# Full and damped Newton steps for the Poisson equation

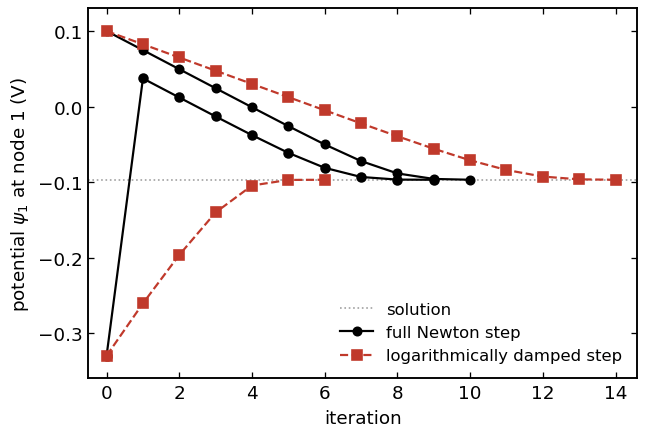

In a semiconductor, the Poisson equation is non-linear because the electron density depends exponentially on the potential: $n = N_c\exp(\psi/V_t)$, with $N_c$ the effective density of states and $V_t = kT/q$ the thermal voltage. Newton's method replaces this exponential by its tangent at each iteration. The example is the first mesh node inside an n-type semiconductor beside a Schottky contact, modelled at 293 K with both neighbouring potentials held fixed. Each method starts once above and once below the solution.

**Full step.** This is the better choice from above. At high potential, electron charge dominates the residual $F$, so $F \propto -e^{\psi/V_t}$ and the Newton step is

$$d=-\frac{F}{F'}\approx -V_t .$$

The step no longer depends on the distance to the solution, hence the straight upper black line. It falls by about 0.10 V in four iterations, or 25 mV each, which is the thermal voltage at 293 K.

**Logarithmically damped step.** Here $d$ is replaced by

$$\operatorname{sign}(d)\,V_t\ln\left(1+\frac{|d|}{V_t}\right).$$

On the same descent, $|d|\approx V_t$ becomes $V_t\ln 2$, about 17 mV. The upper red line is therefore shallower, and its last marker shows the cost in iterations.

From below, the ranking reverses. At the low start electrons are almost absent, and the tangent contains practically none of their later exponential rise. The full step goes to the potential that the node would have if the donor charge stayed uncompensated. This is the second marker of the lower black history, well above the dotted solution line. From there the history runs down parallel to the upper black line at first, then flattens near the solution: one overshooting step is followed by eight more to undo it. The damped step shortens the first jump to about 0.07 V, and the lower red history climbs to the solution without crossing it, in six steps altogether.

**Step chosen by direction.** A third option damps upward steps and takes downward steps in full. For these two starts it would reproduce the shorter history in each case: lower red and upper black. The rule rests on the curvature of the electron term. With holes negligible, as here, a full step from below always overshoots, while one from above does not. Where hole charge dominates, the curvature and the favourable direction are reversed.

Close to the solution the choice matters less. For $|d|\ll V_t$, the logarithm reduces to $|d|$ at leading order, so damping preserves Newton's quadratic convergence. The main difference in cost arises earlier, while the potential is still several thermal voltages away.

The run behind this took 0.08 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
